**Filament growth before debonding is complete: a correction to the apparent voltage exponent**

**The result and the assumption**

A conductive anodic filament joins two copper via walls along a glass-resin interface. Let the walls be a distance L apart under a constant bias V, at constant temperature and humidity. In the two-stage model the interface first debonds, which takes a time t₁ that does not depend on V. The filament then crosses the gap in a time

G = B L²/V,  (1)

where B does not depend on V. The life, counted from the moment at which bias and humidity are applied together, is T₀ = t₁ + G. The apparent voltage exponent is defined as n = −d ln T/d ln V, so that a life proportional to V⁻ⁿ has exponent n. Since dG/d ln V = −G, the two-stage life gives

n = G/(t₁ + G) ≡ f.  (2)

The exponent equals the fraction of life spent in growth. For t₁ > 0 and G > 0 it lies between 0 and 1.

Equation (2) rests on the assumption that the filament does not advance at all while the interface is still debonding. The sum t₁ + G contains this assumption, because it adds the full crossing time to the full debonding time. If the tip has moved by the time t₁, less than G remains. The following sections drop this assumption and keep the others.

**Where the assumption enters**

Let x be the length of the filament, measured from the wall on which it starts. Three premises fix its growth. The filament is at the potential of its starting wall. The field in the remaining gap is uniform and therefore equals V/(L − x). The tip speed is proportional to this field, with a coefficient μ on a fully debonded interface and s(t)μ at an earlier time t. The transport factor s lies between 0 and 1 and does not depend on V or x. The coefficient μ is an effective filament mobility, a tip speed per unit field. Then

dx/dt = s(t) μ V/(L − x).  (3)

Multiplication by L − x and integration from x = 0 to x = L give L²/2 on the left. The life T therefore satisfies

∫₀ᵀ s(t) dt = L²/(2μV) = G,  with B = 1/(2μ).  (4)

The left side is the growth time weighted by the transport factor. Failure occurs when this weighted time reaches G, the crossing time on an open path.

The two-stage model is the choice s = 0 for t < t₁ and s = 1 for t > t₁. Equation (4) then reads T − t₁ = G, which is the sum used in (2). The assumption thus enters as the value zero of s before t₁.

Differentiation of (4) with respect to ln V gives the exponent for any s(t) that is continuous and positive at the moment of failure. The left side yields s(T) dT/d ln V and the right side yields −G, so

n = G/[T s(T)] = (mean of s over the life)/(value of s at failure).  (5)

If s never decreases with time, its mean over the life cannot exceed its final value, and 0 < n ≤ 1. The bounds on the exponent therefore survive the loss of the assumption, with the value 1 now included. The reading of n as the fraction of life that follows debonding needs a separate examination.

**The first correction**

Let the partly bonded interface have a constant residual transport factor ε, with 0 < ε < 1:

s = ε for t < t₁,  s = 1 for t > t₁.  (6)

During debonding the weighted time grows to εt₁. If εt₁ < G, the filament is still incomplete at t₁, and (4) becomes εt₁ + (T − t₁) = G. Hence

T = G + (1 − ε)t₁.  (7)

The life is shorter than T₀ by εt₁. This is the growth time that the filament has saved by its early start. With s(T) = 1, equation (5) gives

n = G/[G + (1 − ε)t₁] = f/[1 − ε(1 − f)].  (8)

The second form follows on division by T₀, because G/T₀ = f and t₁/T₀ = 1 − f. Expansion in ε gives the first correction:

n = f + ε f(1 − f) + …  (9)

The correction is positive. Early growth removes part of the bias-independent share of the life and leaves G unchanged, so the life responds more strongly to voltage. The product f(1 − f) has its maximum 1/4 at f = 1/2, which bounds the first-order shift by ε/4. The relative shift is ε(1 − f) to first order and approaches ε when debonding dominates the life.

The remainder can be written in closed form. Equation (8) is equivalent to n = f + ε(1 − f)n. Inserting this expression for n once into its own right side gives

n − [f + ε f(1 − f)] = ε²(1 − f)² n.  (10)

**The fraction of life after debonding**

Let g be the fraction of life that follows the end of debonding. In the two-stage model g = f = n. With residual transport, (7) gives

g = (T − t₁)/T = (G − εt₁)/T = n − εt₁/T.  (11)

The exponent is now larger than g. Division of numerator and denominator by T₀, followed by expansion in ε, gives

g = [f − ε(1 − f)]/[1 − ε(1 − f)] = f − ε(1 − f)² + …  (12)

The corrections to n and g have opposite signs. They also have different sizes when f is small: the correction to n carries a factor f, and the correction to g does not.

The ratio of the two quantities shows which parameter controls the discrepancy. From (8) and (11),

g/n = 1 − εt₁/G = 1 − V/V*,  V* = L²/(2μεt₁).  (13)

At the voltage V* the filament reaches the far wall just as debonding ends. The condition εt₁ < G is the same as V < V*. A small ε is therefore not sufficient for g to be close to n. The product εt₁ must also be small compared with G, and slow debonding makes this condition harder to meet.

One reading of the exponent remains correct for every V < V*: n is the ratio of the open-path crossing time G to the life T. In the two-stage model G is also the time between debonding and failure, and the two readings coincide. With early growth they separate.

**Size of the correction at 100 V**

Consider a model via pair in FR-4, a laminate of glass fabric and epoxy resin, with L = 300 μm and V = 100 V. The debonding time is assumed to be t₁ = 1000 h, the effective filament mobility is assumed to be μ = 5 × 10⁻¹² cm²/(V s), and the residual transport factor is assumed to be ε = 0.05. All lives and exponents below are results of this model.

Equation (4) gives an open-path crossing time G = 250 h. This is shorter than t₁, so debonding is the slow stage. Without early growth the life is T₀ = 1250 h and the exponent is f = 0.2000.

With early growth the life is T = 1200 h, shorter by 50 h. The first-order formula (9) gives n = 0.2080, and the closed form (8) gives n = 0.2083. The closed form lies 4.2 percent above f.

The fraction of life after debonding is g = 0.1667. The exponent exceeds this fraction by 25 percent of g. A residual factor of 0.05 thus changes the exponent slightly compared with its effect on the interpretation: the relative difference between n and g is larger than the relative difference between n and f.

The tip position at the end of debonding shows the origin of the difference. Integration of (3) up to t₁ gives

(1 − x₁/L)² = 1 − V/V*.  (14)

Here V* = 500 V and x₁ = 31.7 μm. The remaining distance takes 200 h on the open path, which is G − εt₁.

The size of the correction can also be bounded without a value for ε. At 100 V the condition εt₁ < G requires ε < G/t₁ = 0.250. As ε rises from zero to this limit, (8) raises n from f = 0.200 to G/t₁ = 0.250. For the assumed t₁ and μ, any constant residual transport that leaves the filament incomplete at t₁ keeps the exponent inside this interval. Over the same range g falls from f to zero.

**Above the voltage V***

For V > V* the filament bridges the gap before debonding is complete. Equation (4) then reads εT = G, and

T = G/ε,  n = 1.  (15)

The life is continuous at V*, where both (7) and (15) give T = t₁. The exponent is discontinuous there. As V approaches V* from below, G approaches εt₁ and n approaches ε. Above V* it equals 1. The two-stage model instead predicts that n falls steadily towards zero as the voltage rises, because G vanishes and t₁ remains.

The change from (7) to (15) at V* is a kink in the life, plotted here against bias on logarithmic axes for the same via pair, with L = 300 μm, t₁ = 1000 h, μ = 5 × 10⁻¹² cm²/(V s) and ε = 0.05 held fixed. The exponent n is the downward slope of the curve with early growth: the curve is nearly flat just below V* and falls as 1/V above it. The two-stage life has no kink and levels off towards t₁.

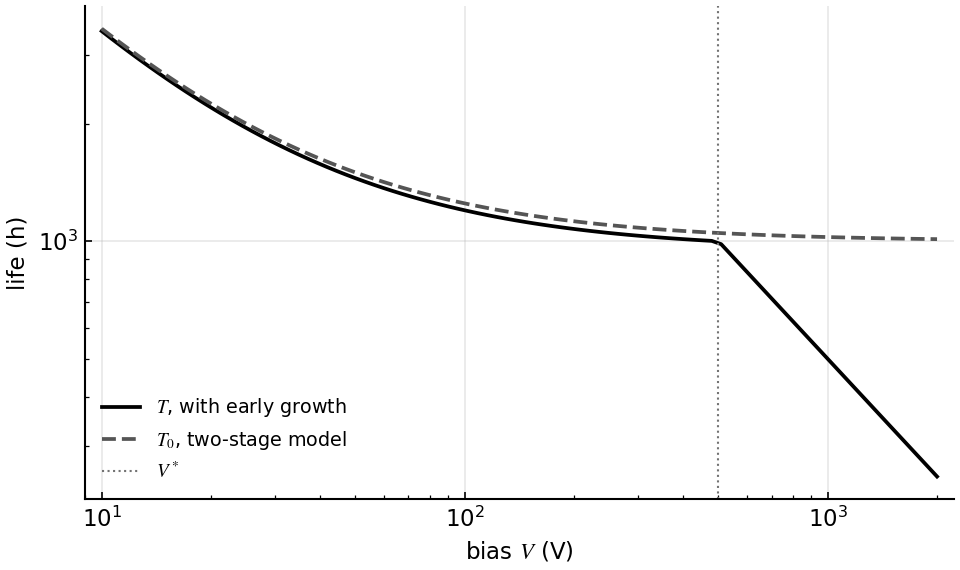

The table applies the formulas to the same via pair. The column f belongs to the two-stage model; T, n and g include early growth.

| V (V) | f | T (h) | n | g |
|---|---|---|---|---|
| 50 | 0.333 | 1450.0 | 0.345 | 0.310 |
| 100 | 0.200 | 1200.0 | 0.208 | 0.167 |
| 200 | 0.111 | 1075.0 | 0.116 | 0.0698 |
| 400 | 0.0588 | 1012.5 | 0.0617 | 0.0123 |
| 800 | 0.0303 | 625.0 | 1 | 0 |

The first four voltages lie below V* and the last lies above it. An exponent obtained from lives at two voltages is the average of n over ln V between them, because the integral of n with respect to ln V is the logarithm of the ratio of the lives. Between 100 V and 800 V this average is 0.314. It combines two regimes and equals the exponent at neither end.

**A residual factor that changes with time**

The constant ε in (6) can be replaced by a function s(t) for t < t₁. Let ε̄ be its mean over the debonding stage. If ε̄t₁ < G, equation (4) gives

T = G + (1 − ε̄)t₁.  (16)

Equations (7) to (13) then hold with ε replaced by ε̄. Below V* the life depends on the early transport through its mean alone, and the shape of s(t) drops out.

Above V* the shape matters. Take

s = (p + 1) ε̄ (t/t₁)ᵖ for t < t₁,  (17)

with p ≥ 0 and (p + 1)ε̄ ≤ 1, so that s does not exceed 1. Its mean over the debonding stage is ε̄. Failure before t₁ requires ε̄t₁(T/t₁)ᵖ⁺¹ = G, and therefore

T = t₁[G/(ε̄t₁)]^(1/(p+1)),  n = 1/(p + 1).  (18)

A constant residual factor gives n = 1, and a factor that rises linearly from zero gives n = 1/2. In both cases the exponent stays within the bounds that follow from (5).

**Consequences for extrapolation**

Suppose that t₁ is known from a separate measurement and that one life T is measured at V < V*. The two-stage model assigns the difference T − t₁ to the crossing time. By (7) this difference is G − εt₁, which is too small by εt₁. At a lower voltage V′ the crossing time is larger by the factor V/V′, and the error grows with it. The two-stage prediction is

T_pred(V′) = t₁ + (V/V′)(G − εt₁),  (19)

whereas (7) gives T(V′) = (1 − ε)t₁ + (V/V′)G. Subtraction yields

T(V′) − T_pred(V′) = εt₁(V/V′ − 1).  (20)

For the via pair above, extrapolation from 100 V to 10 V predicts 3000 h, while the model with early growth gives 3450 h. The prediction is short by 450 h. The early growth saves 50 h at either voltage, but the extrapolation multiplies the error in the inferred crossing time.

Two lives measured below V* avoid this error. Equation (7) is linear in 1/V, with slope BL² and intercept (1 − ε)t₁. If the lives are T_a at V_a and T_b at V_b, the intercept is

(1 − ε)t₁ = (V_b T_b − V_a T_a)/(V_b − V_a).  (21)

The lives at 100 V and 200 V give an intercept of 950 h. Slope and intercept together determine the life at every other voltage below V*, and neither ε nor t₁ has to be known separately. The same linearity means that such lives cannot separate ε from t₁: every pair with the same product (1 − ε)t₁ gives the same line.

If t₁ is known from a separate measurement, a second experiment gives ε. Keep one via pair at the same temperature and humidity without bias for at least the time t₁, and then apply V. Because debonding does not depend on bias in this model, the interface is open when the voltage is applied. No field has acted before, so x = 0 at that moment, and failure follows after the time G. A second pair, biased from the start, has the life T. For V < V*, equations (7) and (8) give

εt₁ = t₁ + G − T,  n = G/T.  (22)

With the known t₁, the first relation gives ε and tests the assumption, since its right side vanishes when no growth precedes the end of debonding. The second relation does not contain t₁ and gives the exponent from the two measured times G and T at a single voltage.

**Premises of the corrected result**

Equation (8) holds for constant bias, a debonding time and transport factor independent of bias, the growth law (3), and failure after debonding is complete. Under these premises the exponent is the open-path crossing time divided by the life. It equals the fraction of life after debonding when the mean transport factor during debonding is zero.